\section*{Propulsion speed of a tin drop under a pressure pulse}

\subsection*{Statement}

A spherical drop of radius $R$ and uniform density $\rho$ is hit by a laser pre-pulse from one side. The polar angle $\theta$ is measured at the drop centre from the direction that points towards the laser, so the lit hemisphere is $0\le\theta\le\pi/2$. The speed $U$ is that of the centre of mass, counted positive along the beam, away from the laser. If the pressure on the lit hemisphere is $p_0\cos\theta$ for a duration $\tau$ and zero elsewhere, then
\begin{equation}
U_0=\frac{p_0\tau}{2\rho R}. \label{eq:cosine}
\end{equation}
If the pressure has the uniform value $p_0$ on that hemisphere for the same duration, then
\begin{equation}
U_{\mathrm{uni}}=\frac{3p_0\tau}{4\rho R}. \label{eq:uniform}
\end{equation}

The premises are these:
\begin{itemize}
\item the drop has no velocity along the beam before the pulse;
\item its mass is constant, and its surface stays spherical while the pressure acts;
\item the pressure is constant in time during $\tau$ and acts along the inward normal;
\item no other external force acts along the beam.
\end{itemize}

\subsection*{Question}

A research source uses tin drops of diameter 50 $\mu$m. The model drop has this diameter and an assumed density of 7 g/cm$^3$. The pre-pulse is modelled by the cosine pressure with an assumed peak of 200 MPa and an assumed duration of 10 ns. Equation~\eqref{eq:cosine} gives the reference speed $U_0=5.71$ m/s.

One condition is now changed at a time, and the premises above are kept except where the change itself replaces one. In which direction does the speed change, and by how much?
\begin{itemize}
\item[(a)] The drop diameter is halved at fixed $p_0$ and $\tau$.
\item[(b)] The duration is doubled at fixed $p_0$.
\item[(c)] The pressure is made uniform over the lit hemisphere, with the same peak $p_0$.
\item[(d)] The pressure is made uniform over the lit hemisphere, with the same surface integral $\int p\,dA$ as before.
\item[(e)] The cosine pressure is kept for $\theta\le\pi/3$ and removed from the rest of the hemisphere.
\item[(f)] A uniform pressure $p_b$ is added over the entire surface of the drop.
\end{itemize}

\subsection*{Prediction by reasoning}

A surface element is pushed along the beam with a force equal to its pressure times its area projected onto a plane normal to the beam. The lit hemisphere projects onto a disc of area $\pi R^2$.

(a) The speed rises. Halving $R$ divides the projected area, and with it the force, by 4. It divides the mass by 8. The speed therefore doubles.

(b) The speed rises. The same force acts twice as long on the same mass, so the speed doubles.

(c) The speed rises, because the pressure increases everywhere on the lit hemisphere except at the pole and nowhere decreases. The size follows from a volume. Over the projected disc, $R\cos\theta$ is the height of the hemisphere. Its mean is the hemisphere volume divided by the disc area, $(2\pi R^3/3)/(\pi R^2)=2R/3$. The mean of the cosine pressure over the disc is thus $2p_0/3$, and raising it to $p_0$ multiplies the speed by $3/2$.

(d) The speed falls. At fixed $\int p\,dA$, flattening the profile moves load from the pole towards the rim, where a smaller part of the normal force points along the beam.

(e) The speed falls, because part of the push is removed. The removed zone projects onto the ring between $R\sin(\pi/3)$ and $R$, which is $1/4$ of the disc, and the pressure there is at most $p_0/2$. The lost force is therefore less than $\pi R^2p_0/8$. Compared with the full force $2\pi R^2p_0/3$, the loss is less than $3/16$.

(f) The speed is unchanged. Each element on the lit side has a mirror element on the dark side with the same projected area, and the components of the two added forces along the beam cancel.

\subsection*{Proof of the result}

The ring between $\theta$ and $\theta+d\theta$ has the area $dA=2\pi R^2\sin\theta\,d\theta$. The pressure force on it points inwards, and its component along the beam is $p(\theta)\cos\theta\,dA$. The transverse components cancel around the ring. The total force is
\begin{equation}
F=2\pi R^2\int_0^{\pi}p(\theta)\cos\theta\sin\theta\,d\theta .
\end{equation}
The momentum gained is $F\tau$, and the mass is $4\pi R^3\rho/3$. Internal forces do not change the total momentum, so
\begin{equation}
U=\frac{F\tau}{4\pi R^3\rho/3}
=\frac{3\tau}{2\rho R}\int_0^{\pi}p(\theta)\cos\theta\sin\theta\,d\theta . \label{eq:general}
\end{equation}
For the cosine pressure the integral is
\begin{equation}
p_0\int_0^{\pi/2}\cos^2\theta\sin\theta\,d\theta
=p_0\left[-\frac{\cos^3\theta}{3}\right]_0^{\pi/2}=\frac{p_0}{3},
\end{equation}
which gives equation~\eqref{eq:cosine}. For the uniform pressure it is
\begin{equation}
p_0\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta
=p_0\left[\frac{\sin^2\theta}{2}\right]_0^{\pi/2}=\frac{p_0}{2},
\end{equation}
which gives equation~\eqref{eq:uniform}.

\subsection*{Calculation of the changes}

Changes (a) and (b) follow from equation~\eqref{eq:cosine} with $R\to R/2$ and $\tau\to2\tau$. Each gives $U=2U_0$. Change (c) is the ratio of equations~\eqref{eq:uniform} and \eqref{eq:cosine}, which is $3/2$.

For change (d), the surface integral of the cosine pressure is
\begin{equation}
\int p\,dA=2\pi R^2p_0\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi R^2p_0 .
\end{equation}
A uniform pressure $p_u$ gives $2\pi R^2p_u$. Equality requires $p_u=p_0/2$, and equation~\eqref{eq:uniform} with $p_u$ in place of $p_0$ yields
\begin{equation}
U=\frac{3p_0\tau}{8\rho R}=\frac34\,U_0 .
\end{equation}

For change (e), let the cosine pressure end at the angle $\theta_c\le\pi/2$. Equation~\eqref{eq:general} gives
\begin{equation}
U=\frac{3p_0\tau}{2\rho R}\int_0^{\theta_c}\cos^2\theta\sin\theta\,d\theta
=U_0\left(1-\cos^3\theta_c\right).
\end{equation}
At $\theta_c=\pi/3$ this is $7U_0/8$. The loss of $1/8$ lies below the bound $3/16$ found by reasoning. The remaining cap has the area $2\pi R^2(1-\cos\theta_c)=\pi R^2$, so removing the pressure from half of the lit area costs one eighth of the speed.

The speed ratio $U/U_0$ is compared with the loaded share of the lit area, $1-\cos\theta_c$, in the figure, where the cut-off angle $\theta_c$ varies at fixed $p_0$, $\tau$, $\rho$ and $R$. The speed curve lies above the area curve at every angle between the pole and the rim. Beyond $\theta_c=\pi/3$ it flattens towards its full value, while the loaded area still has half of its growth ahead.

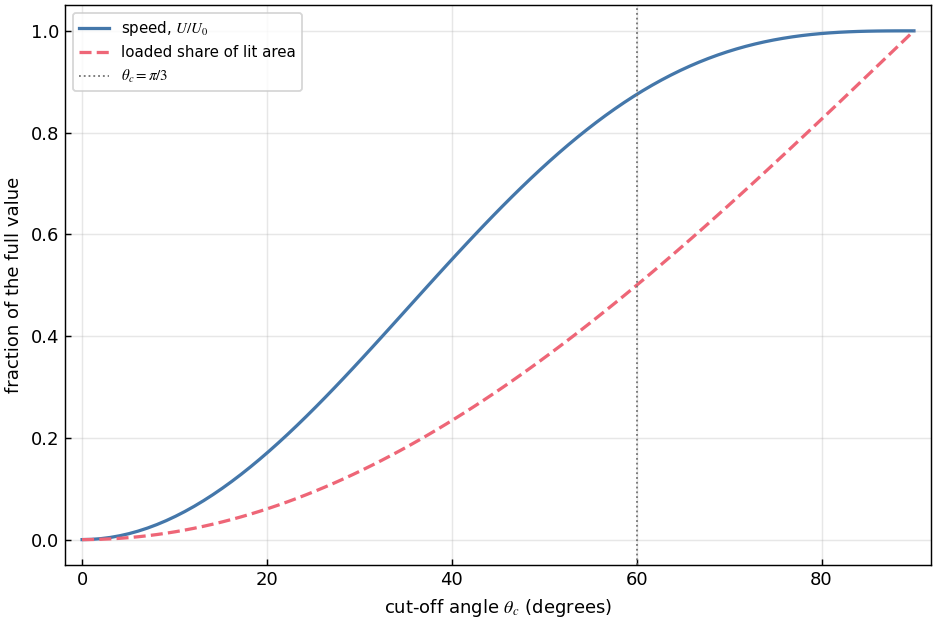

For change (f), the added term in equation~\eqref{eq:general} is proportional to
\begin{equation}
p_b\int_0^{\pi}\cos\theta\sin\theta\,d\theta=0 ,
\end{equation}
so $U=U_0$ for any $p_b$.

The speeds of the model drop are:

\begin{center}
\begin{tabular}{llll}
Change & $U/U_0$ & $U$ (m/s) & $U-U_0$ (m/s)\\
\hline
(a) half the diameter & $2$ & $11.4$ & $+5.71$\\
(b) twice the duration & $2$ & $11.4$ & $+5.71$\\
(c) uniform, same peak & $3/2$ & $8.57$ & $+2.86$\\
(d) uniform, same $\int p\,dA$ & $3/4$ & $4.29$ & $-1.43$\\
(e) cap up to $\pi/3$ & $7/8$ & $5$ & $-0.714$\\
(f) added uniform pressure & $1$ & $5.71$ & $0$
\end{tabular}
\end{center}

The ratios in the second column do not depend on the assumed density, peak pressure and duration. The speeds in the third column scale with $p_0\tau/\rho$.